Metal-desorption limit at high growth temperature

A III-V layer grows from the metal atoms that reach its surface and do not evaporate again. We derive the evaporation flux from the thermodynamics of the compound, subtract it from the supply, and find the group-V pressure and the temperature at which growth stops.

1. Symbols and premises

The compound is written MX, where M is the group-III metal and X the group-V element. T is the absolute temperature of the surface, k is Boltzmann's constant and m is the mass of one metal atom. Energies and chemical potentials are counted per atom, molecule or formula unit. A flux is a number of atoms per unit area and unit time. The symbol p_V2 means the partial pressure of the dimer X₂ at the surface. An adatom is a metal atom that is adsorbed on a terrace and not yet built into the crystal.

P1. Phases. The solid is stoichiometric MX, with a chemical potential μ_s that depends on T alone. The vapours are ideal gases. There is no liquid metal on the surface.

P2. Supply. Metal enters the adatom layer at a uniform flux J_in. This flux counts the atoms released by decomposition of the metal-organic precursor and any that arrive as free atoms. Metal leaves the surface as single atoms and in no other form.

P3. Group-V equilibrium. The surface is in equilibrium with X₂ vapour at temperature T and pressure p_V2.

P4. Step equilibrium. At the step edges the adatoms are in equilibrium with the crystal. Surface diffusion is fast enough to keep their chemical potential uniform across the terraces.

P5. Unit evaporation coefficient. Every metal atom that strikes the surface from the vapour is adsorbed. The rate of desorption is set by the temperature and the chemical potentials at the surface, whatever the way in which the atoms were delivered.

P6. Steady state. The number of adatoms per unit area does not change with time.

2. The equilibrium metal pressure

Adding one M atom and one X atom at a kink of a step reproduces the kink and enlarges the crystal by one formula unit. Equilibrium at the step (P4) therefore requires that the chemical potentials of the two surface atoms add up to μ_s. By P3 the chemical potential of a surface X atom is half that of the dimer, μ_V2. The adatom chemical potential μ_a then obeys

μ_a + ½ μ_V2 = μ_s.   (1)

Define p_III as the pressure of a monatomic metal vapour that would be in equilibrium with these adatoms. It describes the state of the surface, and no such vapour need be present. With a standard pressure p° and standard chemical potentials μ°, the ideal-gas law for the chemical potential gives

μ_a = μ°_III + kT ln(p_III/p°),
μ_V2 = μ°_V2 + kT ln(p_V2/p°).   (2)

Introduce the standard Gibbs energy of the reaction MX(solid) → M(gas) + ½ X₂(gas),

ΔG° = μ°_III + ½ μ°_V2 − μ_s = ΔH° − TΔS°,

where ΔH° and ΔS° are the standard enthalpy and entropy of that reaction. Inserting (2) into (1) gives

kT ln(p_III/p°) + ½ kT ln(p_V2/p°) = −ΔG°.

Dividing by kT and taking the exponential yields the law of mass action:

p_III p_V2^(1/2) = K(T),   K(T) = (p°)^(3/2) exp(−ΔG°/kT).   (3)

In this convention K has the dimension of pressure to the power 3/2. Solving for the metal pressure,

p_III = K(T) p_V2^(−1/2).   (4)

Raising the group-V pressure raises μ_V2. Since the sum in (1) is fixed, the adatom chemical potential falls, and p_III falls with it.

3. From pressure to desorption flux

Imagine the surface in full equilibrium with metal vapour at the pressure p_III. The number density of this vapour is p_III/kT. The velocity component w directed toward the surface has the normalised Maxwell distribution

f(w) = [m/(2πkT)]^(1/2) exp(−mw²/2kT).

Atoms with a given w > 0 strike the surface at a rate equal to their density times w. The integral of w exp(−mw²/2kT) from 0 to ∞ is kT/m, so the total impingement flux is

(p_III/kT) ∫₀^∞ w f(w) dw = (p_III/kT) [m/(2πkT)]^(1/2) (kT/m) = p_III/√(2πmkT).   (5)

This is the Hertz-Knudsen formula. By P5 all of these atoms are adsorbed. In equilibrium, detailed balance requires an equal flux to desorb, so (5) is also the desorption flux of the equilibrium surface.

Now replace the imagined vapour by the actual supply J_in. The temperature is unchanged, P3 holds the group-V chemical potential at its former value, and P4 with (1) does the same for the adatoms. By P5 the desorption flux is then unchanged too. Combining (4) and (5),

J_des = K(T) p_V2^(−1/2)/√(2πmkT).   (6)

The supply J_in does not appear in (6): the steps take up whatever excess is delivered and keep the adatom layer in the same state.

4. The net incorporation flux

In the steady state (P6) each atom that enters the adatom layer either desorbs or joins the crystal. The net incorporation flux is therefore J_net = J_in − J_des, or

J_net = J_in − K(T) p_V2^(−1/2)/√(2πmkT).   (7)

This is the main result, valid under P1 to P6. If Ω is the volume of one formula unit in the crystal, the layer thickens at the rate

v = Ω J_net.   (8)

Growth stops when the two terms of (7) are equal:

J_in = K(T) p_V2^(−1/2)/√(2πmkT).   (9)

For a smaller supply J_net is negative. The steps then release more atoms than they capture, and the crystal loses thickness.

By P2, J_in includes desorbed atoms that the gas sends back to the surface. Suppose that a constant fraction r < 1 of them returns, and call the fresh supply from the precursor J_s. Then J_in = J_s + r J_des, and (7) becomes

J_net = J_s − (1 − r) J_des.   (10)

Growth now stops at J_des = J_s/(1 − r). The stop conditions below are written for a fixed J_in. They hold for a fixed J_s when J_in is replaced by J_s/(1 − r).

5. Stop pressure and stop temperature

At fixed temperature and supply, squaring (9) gives the group-V pressure at which growth stops:

p_stop = K(T)²/(2πmkT J_in²).   (11)

Comparison with (6) shows that J_des/J_in = (p_stop/p_V2)^(1/2), so that

J_net = J_in [1 − (p_stop/p_V2)^(1/2)].   (12)

The layer grows for p_V2 > p_stop. Halving the desorption loss takes four times the dimer pressure, and halving the supply multiplies p_stop by four.

Premise P1 sets a lower bound on the pressure. Take the competing liquid to be pure metal with saturation pressure p_sat. The adatoms have a lower chemical potential than this liquid as long as p_III < p_sat, which by (4) means

p_V2 > p_liq = (K/p_sat)².   (13)

If p_stop > p_liq, a falling group-V pressure stops growth before the liquid becomes stable.

For the temperature dependence we add the premise that ΔH° is positive and that ΔH° and ΔS° are constant over the range considered. Equations (3) and (6) then give

ln J_des = constant − ΔH°/kT − ½ ln T − ½ ln p_V2.   (14)

The activation energy of desorption, defined at fixed p_V2, is

E_a = −∂ ln J_des/∂(1/kT) = ΔH° − ½ kT.   (15)

Equivalently, ∂ ln J_des/∂T = E_a/(kT²). The loss thus rises with temperature throughout the range kT < 2ΔH°, and in this range (9) has at most one solution, the stop temperature T_stop.

To find it, put y = ΔH°/kT. Substituting kT = ΔH°/y in (6) gives

J_des = J₀ y^(1/2) exp(−y),
J₀ = (p°)^(3/2) exp(ΔS°/k)/√(2πm ΔH° p_V2).   (16)

Setting J_des = J_in and taking the logarithm,

y = Λ + ½ ln y,   Λ = ln(J₀/J_in),   T_stop = ΔH°/(ky).   (17)

For Λ > 1 this can be solved by starting from y = Λ and inserting each value into the right-hand side again. The iteration converges because the values stay above 1, where the slope 1/(2y) of the right-hand side is less than ½.

Along the stop line at fixed J_in, the quantity ln J_des is constant. Its differential from (14) must vanish, so [E_a/(kT²)] dT = ½ d ln p_V2. Hence

dT_stop/d ln p_V2 = k T_stop²/(2ΔH° − k T_stop).   (18)

A higher group-V pressure moves the limit to a higher temperature.

6. Terraces with a finite diffusion length

We now keep equilibrium at the step edges but drop the second half of P4. Consider straight steps a distance L apart, moving slowly enough to be treated as fixed while the adatoms diffuse. No islands or pits nucleate between them. The adatoms are dilute, with density n(x), diffusion coefficient D and mean time τ before desorption. The local desorption flux is n/τ, and the steady-state balance on the terrace −L/2 < x < L/2 reads

D d²n/dx² + J_in − n/τ = 0.   (19)

At the steps the adatoms have the chemical potential given by (1), so their desorption flux there is J_des of (6). The boundary condition is therefore n(±L/2) = τ J_des. Define the diffusion length λ = √(Dτ) and the ratio u = L/(2λ). The constant τ J_in solves (19), and cosh(x/λ) is the even solution of its homogeneous part. Fitting their sum to the boundary condition gives

n(x) = τ J_in − τ (J_in − J_des) cosh(x/λ)/cosh u.   (20)

The current into the step at x = L/2, per unit step length, is

−D dn/dx = λ (J_in − J_des) tanh u.

The step at x = −L/2 receives the same current from this terrace. Adding the two and dividing by the terrace width,

J_net = η (J_in − J_des),   η = (tanh u)/u.   (21)

For small u, η = 1 − u²/3 + …, so (7) is recovered as L/λ tends to zero. For any u > 0 the factor η lies between 0 and 1. It reduces the magnitude of the net flux without changing its sign. The stop condition (9), and with it p_stop and T_stop, is therefore independent of the step spacing and of the diffusion length.

7. Numerical illustration: a model of InAs under As₂ at 600 °C

The given conditions are T = 873.15 K, an As₂ pressure of 0.01 Pa, and an indium supply J_in = 1.0 × 10¹⁴ cm⁻² s⁻¹ with no return of desorbed atoms (r = 0). The mass of the indium atom is 114.82 amu, and the standard pressure is 100000 Pa.

The following parameters are assumed: ΔH° = 4.1 eV, ΔS° = 25 k, a cubic cell of edge 0.6 nm holding four formula units, a metal saturation pressure of 0.0002 Pa at this temperature, a step spacing of 50 nm and a diffusion length of 500 nm. All results below belong to this model and are not measured properties of InAs.

The thermal energy is kT = 0.0752 eV, so ΔH°/kT = 54.49. Equation (3) gives K = 4.92 × 10⁻⁶ Pa^(3/2), and (4) gives an equilibrium indium pressure of 4.92 × 10⁻⁵ Pa. From (6) and (7),

J_des = 4.10 × 10¹³ cm⁻² s⁻¹,
J_net = 5.90 × 10¹³ cm⁻² s⁻¹.

Desorption thus removes 41.0 % of the supplied indium. With Ω = 0.054 nm³, the supply by itself would add 194 nm per hour, whereas the net rate (8) is 115 nm per hour. The terrace factor of (21) is η = 0.9992, which differs from 1 by less than one part in a thousand; the rates quoted here use (7).

The activation energy (15) is 4.06 eV, so at this temperature the desorption flux rises by 6.2 % per kelvin. Equation (11) gives p_stop = 0.00168 Pa. This is above the bound p_liq = 6.06 × 10⁻⁴ Pa from (13), so growth stops while the surface is still free of liquid.

The table repeats the calculation for four As₂ pressures, all above p_liq. The loss ratio and the net rate refer to 600 °C. The stop temperature follows from (17), with P1 taken to hold at that temperature too.

As₂ pressure (Pa) | J_des/J_in | net rate (nm per hour) | T_stop (°C)
0.001 | 1.30 | -58 | 596
0.01 | 0.410 | 115 | 615
0.1 | 0.130 | 169 | 634
1 | 0.0410 | 186 | 655

In the first row the pressure is below p_stop, and the model crystal loses thickness although indium is being supplied. At the given pressure of 0.01 Pa, Λ = 51.60 and the root of (17) is y = 53.59. Growth there stops at 615 °C, which is 15 K above the operating temperature, and by (18) this limit rises by 8.4 K per unit increase of ln p_V2.

The desorption flux (6) is compared with the fixed supply J_in = 1.0 × 10¹⁴ cm⁻² s⁻¹ in the figure, as a function of temperature for the four As₂ pressures of the table, with P1 taken to hold throughout. Each curve crosses the supply line at its stop temperature, and the layer grows only to the left of that crossing. Because the loss rises so steeply with temperature, raising the pressure from 0.001 Pa to 1 Pa moves the limit only from 596 °C to 655 °C.

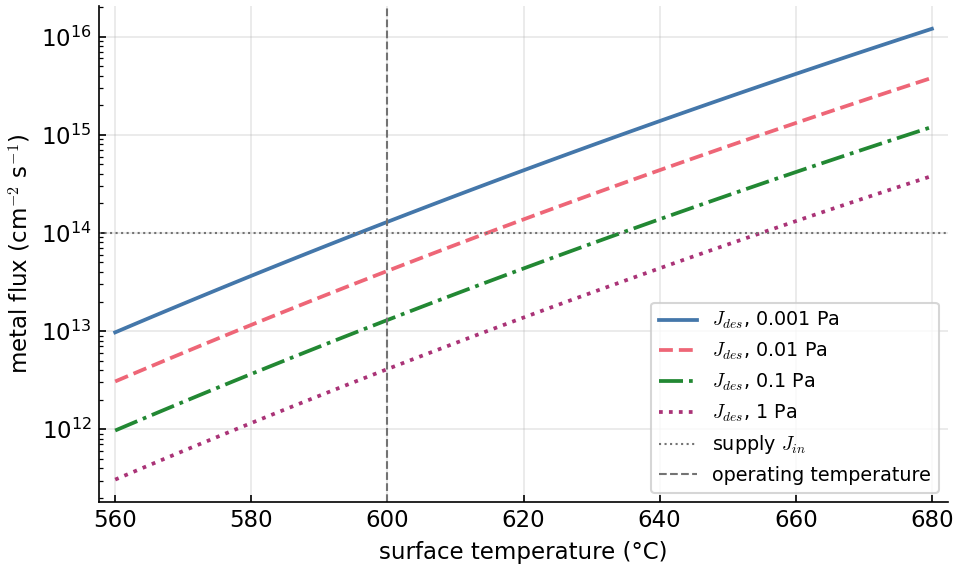

